# Limits and scaling of the 2n+2 rule

**Question.** Find which orders of amplitudes and multipliers an energy derivative requires. Then obtain the scaling, regimes and crossovers of the first hyperpolarisability in a coupled-cluster model of hydrogen fluoride.

## 1. Order counting

Take a static field $g$, with fixed nuclei and orbitals. Let the cluster energy $W(t,g)$ and the amplitude equations $\Omega(t,g)=0$ be analytic, with an invertible Jacobian $\Omega_t$ at $g=0$. The Lagrangian is $L=W+z\,\Omega$, and $L_t=0$ fixes the multipliers $z$. Letter subscripts denote partial derivatives, amplitude indices are contracted, and $t_k$, $z_k$ are $k$th field derivatives at zero field.

At fixed $g$, displace $t$ and $z$ from the stationary point, where $L=E$. The linear terms vanish, and there is no $\delta z^2$ term because $L$ is linear in $z$:

$$L-E=\delta z\,\Omega_t\,\delta t+\tfrac12L_{tt}\,\delta t^2+O(\delta t^3,\ \delta z\,\delta t^2).\tag{1}$$

Truncating $t$ after order $n$ and $z$ after order $m$ makes $\delta t=O(g^{n+1})$ and $\delta z=O(g^{m+1})$, so

$$L-E=O(g^{n+m+2})+O(g^{2n+2}).$$

The energy is thus correct through order $2n$ for $m=n-1$, and through $2n+1$ for $m=n$. Equivalently, **multipliers through order $n$, with amplitudes through order $n+1$, give the energy through order $2n+2$.**

The first-order responses obey $\Omega_tt_1=-\Omega_g$ and $z_1\Omega_t=-L_{gt}-L_{tt}t_1$. Inserting $t_0+t_1g$ and $z_0+z_1g$ into $L$ gives, at $g=0$,

$$E''=L_{gg}+2L_{gt}t_1+L_{tt}t_1^2,\tag{2}$$

$$E'''=L_{ggg}+3L_{ggt}t_1+3L_{gtt}t_1^2+L_{ttt}t_1^3+3z_1\left(\Omega_{gg}+2\Omega_{gt}t_1+\Omega_{tt}t_1^2\right).\tag{3}$$

The equation for $t_1$ has removed $z_1$ from (2). Define the polarisability $\alpha=-E''$ and the first hyperpolarisability $\beta=-E'''$.

## 2. Model and dimensional analysis

Represent the bond by two orthonormal states, the ionic determinant $|0\rangle$ (H⁺F⁻) and a covalent singlet $|1\rangle$:

$$H=\begin{pmatrix}0&-K\\-K&\Delta-dg\end{pmatrix}.$$

The coupling $K$, gap $\Delta$ and dipole difference $d$ are assumed positive parameters. The field axis points from H to F, and energies and dipoles are measured from those of $|0\rangle$.

With $T=t|1\rangle\langle0|$, projecting $e^{-T}He^{T}|0\rangle$ on the two states gives $W=-Kt$ and $\Omega=Kt^2+(\Delta-dg)t-K$.

The three energies form two ratios, $x=\Delta/K$ and $f=dg/K$. The $k$th field derivative of $E$ at zero field is therefore $d^kK^{1-k}$ times a function of $x$, and

$$L/K=-t+z\left[t^2+(x-f)t-1\right].$$

With $\rho=\sqrt{(x-f)^2+4}$, the ground state has $t=(\rho-x+f)/2$, $z=1/\rho$ and $E=-Kt$. Writing $r=\sqrt{x^2+4}$, and taking $t_1$, $z_1$ with respect to $f$ from now on,

$$t_0=\frac{r-x}{2},\qquad z_0=\frac1r,\qquad t_1=\frac{t_0}{r},\qquad z_1=\frac{x}{r^3}.$$

Since $t_1(1-t_1)=1/r^2$, equations (2) and (3) give

$$\frac{K\alpha}{d^2}=2z_0t_1(1-t_1)=\frac{2}{r^3},\qquad \frac{K^2\beta}{d^3}=6z_1t_1(1-t_1)=\frac{6x}{r^5}.$$

The first four terms of (3) vanish in this model, so omitting $z_1$ would give $\beta=0$.

## 3. Small and large gap

Expand the powers of $r$ binomially in $x^2/4$ or $4/x^2$. The omitted terms have relative order $x^4$ or $x^{-4}$.

| Quantity | $x\ll1$ | $x\gg1$ |
|---|---|---|
| $z_1$ | $\frac{x}{8}\left(1-\frac38x^2\right)$ | $x^{-2}\left(1-6x^{-2}\right)$ |
| $K\alpha/d^2$ | $\frac14\left(1-\frac38x^2\right)$ | $2x^{-3}\left(1-6x^{-2}\right)$ |
| $K^2\beta/d^3$ | $\frac{3x}{2^4}\left(1-\frac58x^2\right)$ | $6x^{-4}\left(1-10x^{-2}\right)$ |

Hence $\beta\simeq3d^3\Delta/(2^4K^3)$ at strong coupling and $\beta\simeq6d^3K^2/\Delta^4$ at weak coupling. In each row the leading terms cross at **$x=2$**.

At fixed $K$, $\beta\propto x/r^5$ peaks where $r^2=5x^2$, at $x=1$. At fixed $\Delta$, $\beta\propto x^3/r^5$ peaks where $3r^2=5x^2$, at $x=\sqrt6$.

The gap ratio $x$ is varied in the figure at fixed $K$ and $d$, and $K^2\beta/d^3$ is compared with its small-gap leading term for $x<2$ and its large-gap leading term for $x>2$. The full result rises linearly, peaks at $x=1$ and then falls towards $6x^{-4}$; the leading terms lie above it everywhere, most of all at their crossing, by a factor of 5.7. The value $x$ = 0.250 assumed below for HF lies in the nearly linear regime.

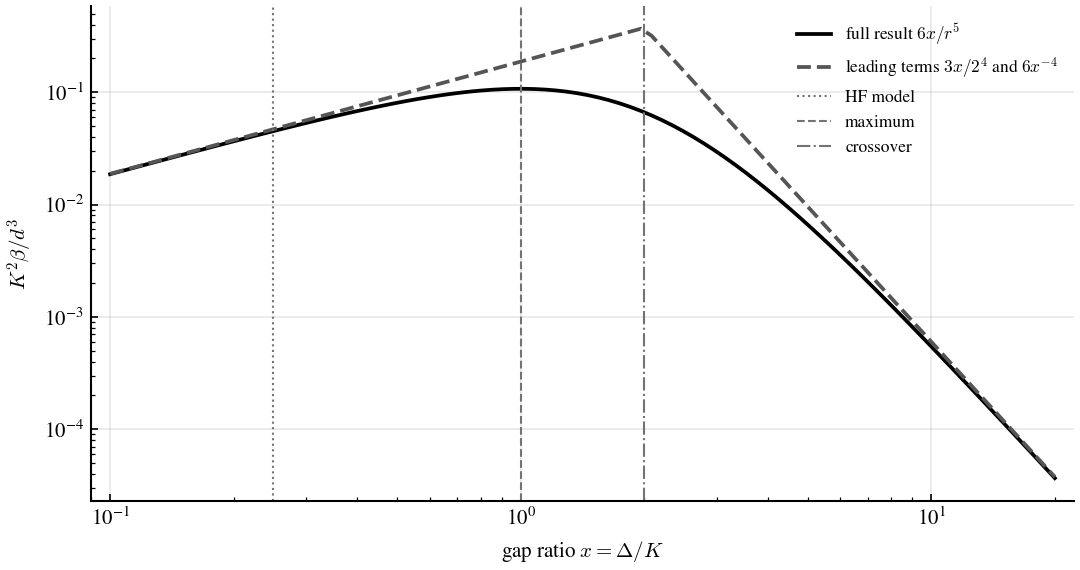

## 4. Weak and strong field

For the model, expansion (1) terminates:

$$(L-E)/K=\rho\,\delta z\,\delta t+\delta t^2/\rho+\delta z\,\delta t^2.$$

At weak field each displacement is minus the first omitted Taylor term. Thus $\delta t\simeq-f^2/r^3$ for $n=1$ and $-xf^3/r^5$ for $n=2$. Likewise $\delta z\simeq-xf/r^3$ for $m=0$ and $-(x^2-2)f^2/r^5$ for $m=1$.

| $(n,m)$ | Leading term of $(L-E)/K$ |
|---|---|
| $(1,0)$ | $xf^3/r^5$ |
| $(1,1)$ | $(x^2-1)f^4/r^7$ |
| $(2,1)$ | $x(x^2-2)f^5/r^9$ |

The last row shows $z_1$ serving through fourth order. For $x\neq1$, the first two entries have equal magnitude at $|f|=f_*$, where

$$f_*=\frac{xr^2}{|x^2-1|}\simeq4x\left(1+\tfrac54x^2\right)\quad\text{for }x\ll1.$$

The Jacobian $K\rho$ vanishes at the branch points $f=x\pm2i$, so the field series has radius of convergence $r$. The crossover $f_*$ lies inside this radius when $x^2r^2<(x^2-1)^2$, that is, for $x<1/\sqrt6$.

At strong field put $y=x-f$ and expand $\rho$ in $4/y^2$:

$$E/K=\begin{cases}-1/y+O(y^{-3}),&y\gg2,\\ y+1/y+O(y^{-3}),&y\ll-2.\end{cases}$$

The dipole $-dE/dg$ saturates as $d/y^2$ and $d(1-1/y^2)$ respectively. The switch is centred at $g=\Delta/d$ and has a width of order $K/d$.

## 5. Numbers

Assume $K$ = 4 eV, $\Delta$ = 1 eV and $d=e\ell$, with $e$ the elementary charge and $\ell$ = 0.8 Å. The results belong to this model of HF.

Then $x$ = 0.250, $t_1$ = 0.438, $z_0$ = 0.496 and $z_1$ = 0.0305. In atomic units,

- $\alpha$ = 3.80 $e^2a_0^2/E_h$,
- $\beta$ = 7.210 $e^3a_0^3/E_h^2$.

The small-gap leading term gives $\beta$ = 7.495 in these units, and its first correction brings this to 7.203.

Since $x<1/\sqrt6$, the crossover field $Kf_*/d$ = 54.2 V/nm lies below the convergence limit $Kr/d$ = 101 V/nm. At $g$ = 5 V/nm, where $f$ = 0.100 is below $f_*$, the truncation errors are:

| $(n,m)$ | $L-E$ (eV) | Leading term (eV) |
|---|---|---|
| $(1,0)$ | 2.72 × 10⁻⁵ | 3.01 × 10⁻⁵ |
| $(1,1)$ | −2.83 × 10⁻⁶ | −2.77 × 10⁻⁶ |
| $(2,1)$ | −3.23 × 10⁻⁸ | −3.53 × 10⁻⁸ |